# Random dopants in a contact: the equal-weight assumption

If the contact resistivity obeys $\ln\rho_c=KN^{-1/2}+\text{const}$ and the barrier is set by a Poisson number of dopants in a volume $Aw$, small fluctuations give the contact resistance $R_c$ the spread

$$\sigma_0=\frac{K}{2N\sqrt{Aw}}. \tag{1}$$

Here $\sigma_0$ is the standard deviation of $\ln R_c$ over nominally identical contacts, $N$ is the mean dopant concentration, $A$ is the contact area, $w$ is the depletion width at concentration $N$, and $K$ is a constant derived below. At fixed $N$ and $w$ the spread scales as $A^{-1/2}$.

Equation (1) assumes that every dopant in the volume has the same effect, whatever its depth. On this page we drop that assumption and derive the weight that belongs to each depth. The spread then grows by the factor $\sqrt{32/27}$, that is by 8.9 %.

## Model and conventions

The silicide fills $x<0$ and p-type silicon fills $x>0$. We write $q$ for the elementary charge and $\varepsilon$ for the permittivity of the silicon. The electrostatic potential $V(x)$ is measured from the neutral silicon, so a hole has potential energy $qV$. Five premises hold throughout.

1. **Fixed barrier height.** The silicide is an equipotential, and at zero bias $V(0)=\phi$ in every contact. No image potential is included.
2. **One-dimensional depletion.** Each acceptor in the depletion layer carries a charge $-q$, spread evenly over the area $A$ at the acceptor's own depth. This defines a concentration profile $\tilde N(x)$. The layer contains no free holes and ends sharply at $x=W$.
3. **Tunnelling at the Fermi level.** The Fermi level lies at the valence band edge of the neutral silicon. Holes of constant mass $m$ tunnel at this energy, and $\rho_c=\rho_0e^{S}$, where $S$ is the WKB exponent and $\rho_0$ is the same for all contacts. Current enters uniformly, so $R_c=\rho_c/A$ and $\delta\ln R_c=\delta S$.
4. **Poisson acceptors.** The numbers of acceptors in disjoint volumes are independent Poisson variables with mean density $N$.
5. **Small fluctuations.** The mean number $\bar n=NAw$ is much larger than one, and we keep the part of $S$ that is linear in the fluctuations of the profile.

Poisson's equation and its boundary conditions are

$$\frac{d^2V}{dx^2}=\frac{q\tilde N(x)}{\varepsilon},\qquad V(0)=\phi,\qquad V(W)=V'(W)=0. \tag{2}$$

The three conditions fix the two integration constants and the edge $W$. The WKB exponent is

$$S=\frac{2}{\hbar}\int_0^W\sqrt{2mqV(x)}\,dx. \tag{3}$$

## Where the assumption enters

For the uniform profile $\tilde N=N$, equation (2) gives $W=w$ and $V=\phi(1-x/w)^2$. The integrand of (3) is then linear in $x$, and

$$w=\sqrt{\frac{2\varepsilon\phi}{qN}},\qquad S_0=\frac{w\sqrt{2mq\phi}}{\hbar}=\frac{K}{\sqrt N},\qquad K=\frac{2\phi\sqrt{m\varepsilon}}{\hbar}. \tag{4}$$

A particular contact holds $n$ acceptors in the box of area $A$ and fixed depth $w$. The counting argument replaces its profile by the uniform concentration $n/(Aw)$ and inserts that concentration in $KN^{-1/2}$. **This replacement is the equal-weight assumption:** it keeps the number of acceptors and discards their depths. Expanding about $n=\bar n$ gives

$$\delta S=-\frac{S_0}{2}\,\frac{n-\bar n}{\bar n}. \tag{5}$$

The Poisson variance of $n$ is $\bar n$, so the standard deviation of $\delta S$ is $S_0/(2\sqrt{\bar n})$. With $S_0=K/\sqrt N$ and $\bar n=NAw$, this is equation (1).

Equation (4) was derived for a uniform profile, whereas a random contact has a nonuniform one. To remove the assumption we return to (2) and (3) and solve them for a general profile.

## Dropping the assumption

### Describing the random profile

Measure depths in units of $w$, using $u=x/w$ and a second variable $t$ of the same kind. Define $v=V/\phi$, $b=W/w$ and $\tilde N=N(1+\eta)$. For acceptors at scaled depths $u_i$,

$$1+\eta(t)=\frac{1}{\bar n}\sum_i\delta(t-u_i). \tag{6}$$

A slice of thickness $dt$ holds a number of acceptors whose mean and variance are both $\bar n\,dt$. Its contribution $\eta\,dt$ therefore has mean zero and variance $dt/\bar n$. Different slices are independent, so their variances add, and for any square-integrable weight $f$

$$\operatorname{Var}\int_0^1 f(t)\,\eta(t)\,dt=\frac{1}{\bar n}\int_0^1 f(t)^2\,dt. \tag{7}$$

Although $\eta$ contains spikes, it enters the potential through integrals of this type. The small parameter of the expansion is thus $\bar n^{-1/2}$.

### The depletion edge moves

In scaled form, equation (2) reads $v''=2(1+\eta)$. Integrating twice from the edge, and then imposing $v(0)=1$, gives

$$v(u)=2\int_u^b(t-u)\,[1+\eta(t)]\,dt,\qquad 1=2\int_0^b t\,[1+\eta(t)]\,dt. \tag{8}$$

Put $b=1+\delta b$ in the second relation and keep first-order terms:

$$\delta b=-\int_0^1 t\,\eta(t)\,dt. \tag{9}$$

An extra acceptor pulls the edge towards the silicide by an amount proportional to its depth. An acceptor in the neutral silicon, beyond the edge, does not appear in (8).

### The barrier changes shape

The first relation in (8) varies through both the edge and the profile:

$$\delta v(u)=2(1-u)\,\delta b+2\int_u^1(t-u)\,\eta(t)\,dt.$$

Inserting (9) and collecting the ranges $t<u$ and $t>u$ gives

$$\delta v(u)=-2\int_0^1 g(u,t)\,\eta(t)\,dt,\qquad g(u,t)=\begin{cases}u(1-t), & u\le t,\\ t(1-u), & u\ge t.\end{cases} \tag{10}$$

As a function of $u$, the kernel $g$ is a triangle with its peak at $u=t$. An extra acceptor therefore lowers the barrier most at its own depth. The kernel vanishes at $u=0$, as the fixed barrier height requires.

### The tunnelling exponent responds

Equation (3) becomes $S=2S_0\int_0^b\sqrt v\,du$, with the unperturbed value $\sqrt v=1-u$. The shift of the upper limit contributes nothing at first order, because the integrand vanishes at the edge. Hence

$$\delta S=S_0\int_0^1\frac{\delta v(u)}{1-u}\,du.$$

Since $g\le 1-u$, the ratio $g/(1-u)$ is bounded, and we may integrate over $u$ first:

$$\int_0^1\frac{g(u,t)}{1-u}\,du=(1-t)\int_0^t\frac{u\,du}{1-u}+t\int_t^1du=-(1-t)\ln(1-t).$$

The last step uses $\int_0^t u\,du/(1-u)=-t-\ln(1-t)$. The response of the exponent is then

$$\delta S=-\frac{S_0}{2}\int_0^1h(t)\,\eta(t)\,dt,\qquad h(t)=-4(1-t)\ln(1-t). \tag{11}$$

The function $h$ is the depth weight. With $y=1-t$, its integral is $-4\int_0^1y\ln y\,dy=1$. A uniform change $\eta$ therefore gives $\delta S=-S_0\eta/2$, in agreement with the derivative of $KN^{-1/2}$. Inserting (6) turns (11) into a sum over the acceptors in the box:

$$\delta S=-\frac{S_0}{2\bar n}\left[\sum_i h(u_i)-\bar n\right]. \tag{12}$$

Setting $h=1$ recovers (5), so the assumption amounts to replacing $h$ by its mean.

The weight vanishes at both ends of the layer. At the interface, an extra acceptor leaves the edge in place by (9), and its charge is balanced on the silicide. At the far end, its charge is offset by the retreat of the edge at the same depth. Between the two ends, $h$ reaches its maximum $4/e$ at $t=1-1/e$, where $e$ is the base of natural logarithms.

## The corrected spread

Apply (7) to (11). The integral needed is

$$\int_0^1h^2\,dt=16\int_0^1y^2\ln^2y\,dy=\frac{32}{27}.$$

Under premises 1 to 5, the standard deviation of $\ln R_c$ is therefore

$$\sigma=\sqrt{\frac{32}{27}}\;\frac{K}{2N\sqrt{Aw}}=\frac{K}{2N\sqrt{Aw_{\rm eff}}},\qquad w_{\rm eff}=\frac{27}{32}\,w. \tag{13}$$

The correction is of the same order in $\bar n^{-1/2}$ as the original result, so its relative size does not fall as the contact grows. The $A^{-1/2}$ law survives with a larger coefficient. The sign follows from the normalisation of the weight: $\int_0^1h^2\,dt=1+\int_0^1(h-1)^2\,dt$, so unequal weights of unit mean raise the variance.

Equation (12) also identifies the source of the extra variance. Among contacts with the same count $n$, the depths $u_i$ are independent and uniformly distributed. Each $h(u_i)$ then has mean 1 and variance $32/27-1=5/27$. The mean of (12) at fixed $n$ is thus equation (5), and the variance about that mean is $(S_0/2\bar n)^2\,(5n/27)$. Averaging over $n$ with the law of total variance gives

$$\sigma^2=\underbrace{\sigma_0^2}_{\text{number}}+\underbrace{\frac{5}{27}\,\sigma_0^2}_{\text{depths}}. \tag{14}$$

Equation (1) is the part of the spread that the acceptor count explains. Contacts that all contain $\bar n$ acceptors still differ, with a standard deviation of $\sqrt{5/27}\,\sigma_0$.

## Checking the weight with one extra acceptor

Add one acceptor at depth $t$ to the uniform profile, so that $\eta(u)=s\,\delta(u-t)$ with $s=1/\bar n$. For this profile (8) can be solved without expansion. The edge lies at $b=\sqrt{1-2st}$, and we require $d=b-t>0$ so that the acceptor stays inside the layer. The potential is

$$v(u)=\begin{cases}(b-u)^2+2s(t-u), & 0\le u\le t,\\ (b-u)^2, & t\le u\le b.\end{cases}$$

The outer part contributes $d^2$ to $S/S_0$. In the inner part, the substitution $z=b-u+s$ gives $v=z^2-s(s+2d)$, with $\sqrt v$ running from $d$ at the acceptor to 1 at the interface. Integrating $2\sqrt v$ and adding the two parts gives

$$\frac{S}{S_0}=b+s(1-d)-s(s+2d)\ln\frac{1+b+s}{s+2d}. \tag{15}$$

To first order in $s$, the first two terms add up to 1 and the last term becomes $2s(1-t)\ln(1-t)$. Hence $S-S_0=-S_0h(t)/(2\bar n)$, which is the change that (12) assigns to one added acceptor.

## Size for NiSi on boron-doped silicon

Take a NiSi contact of area 400 nm² on Si:B with $N=$ 10²⁰ cm⁻³, and treat each boron atom as one acceptor. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). We assume a hole barrier of $\phi=$ 0.5 V and a tunnelling mass of 0.3 electron masses. The values below that depend on these two assumed parameters belong to the model contact.

| Quantity | Value |
|---|---|
| Depletion width $w$ | 2.54 nm |
| Effective counting depth $w_{\rm eff}$ | 2.15 nm |
| Mean acceptor number $\bar n$ | 102 |
| Expansion parameter $\bar n^{-1/2}$ | 0.099 |
| Coefficient $K$ | 5.05 × 10¹⁰ cm$^{-3/2}$ |
| Tunnelling exponent $S_0$ | 5.05 |
| Spread with equal weights, $\sigma_0$ | 0.250 |
| Spread from depths, $\sqrt{5/27}\,\sigma_0$ | 0.108 |
| Corrected spread $\sigma$ | 0.272 |

Dropping the assumption raises the standard deviation of $\ln R_c$ by 0.022. This increase is smaller than the spread from depths because the two contributions in (14) add in quadrature. The ratio $\sigma/\sigma_0=$ 1.089 contains neither $\phi$ nor $m$, so it is independent of the values assumed for them.

With equal weights, one extra acceptor changes $\ln R_c$ by −0.0248 at any depth in the box. The next table gives the change once depth is taken into account.

| Scaled depth $t$ | Depth (nm) | Weight $h$ | Change of $\ln R_c$ from (12) | Change of $\ln R_c$ from (15) |
|---|---|---|---|---|
| 0.1 | 0.254 | 0.379 | −0.00941 | −0.00941 |
| 0.3 | 0.763 | 0.999 | −0.0248 | −0.0248 |
| 0.5 | 1.27 | 1.39 | −0.0344 | −0.0343 |
| 0.7 | 1.78 | 1.44 | −0.0358 | −0.0356 |
| 0.9 | 2.29 | 0.921 | −0.0228 | −0.0221 |

At these five depths the linear and unexpanded results differ by at most 3.3 %. The weight peaks 1.61 nm below the interface, where an acceptor counts 1.47 times as much as the average one. The quarter of the layer next to the silicide supplies 5.7 % of the variance, whereas equal weights assign it one quarter.

The weight of one extra acceptor, its change of $\ln R_c$ divided by the equal-weight change $-S_0/(2\bar n)$, is plotted against its scaled depth $t$ for the model contact with $\bar n=$ 102. The linear weight $h(t)$ of (11) exceeds the equal-weight value 1 in the interior of the layer, peaks at $t=$ 0.63 and falls towards zero at both ends. The unexpanded result (15) follows it closely and drops visibly below it only near the depletion edge.

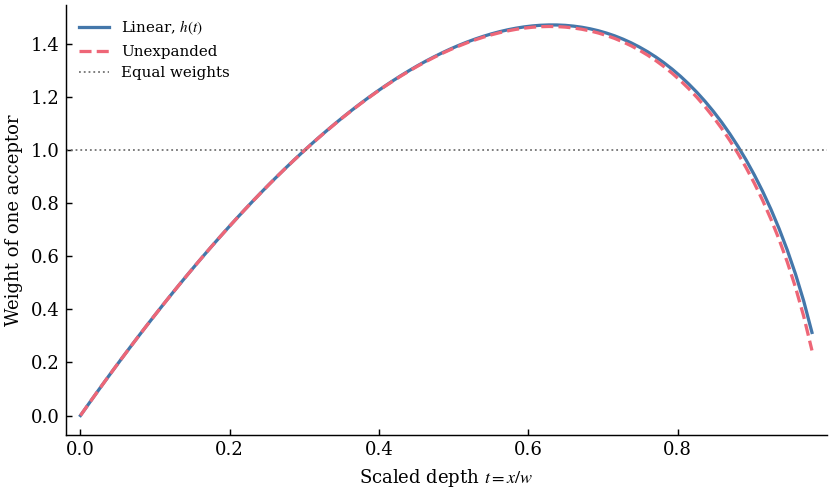

When $w$ follows the doping through (4), equation (13) scales as $\sigma\propto N^{-3/4}A^{-1/2}$ at fixed $\phi$ and $m$. Bringing the corrected spread back to the value 0.250 predicted by (1) therefore takes an area larger by the factor $32/27$, or a concentration larger by the factor $(32/27)^{2/3}$. For the model contact this means an area of 474 nm² at the original doping, or a boron concentration of 1.12 × 10²⁰ cm⁻³ at the original area.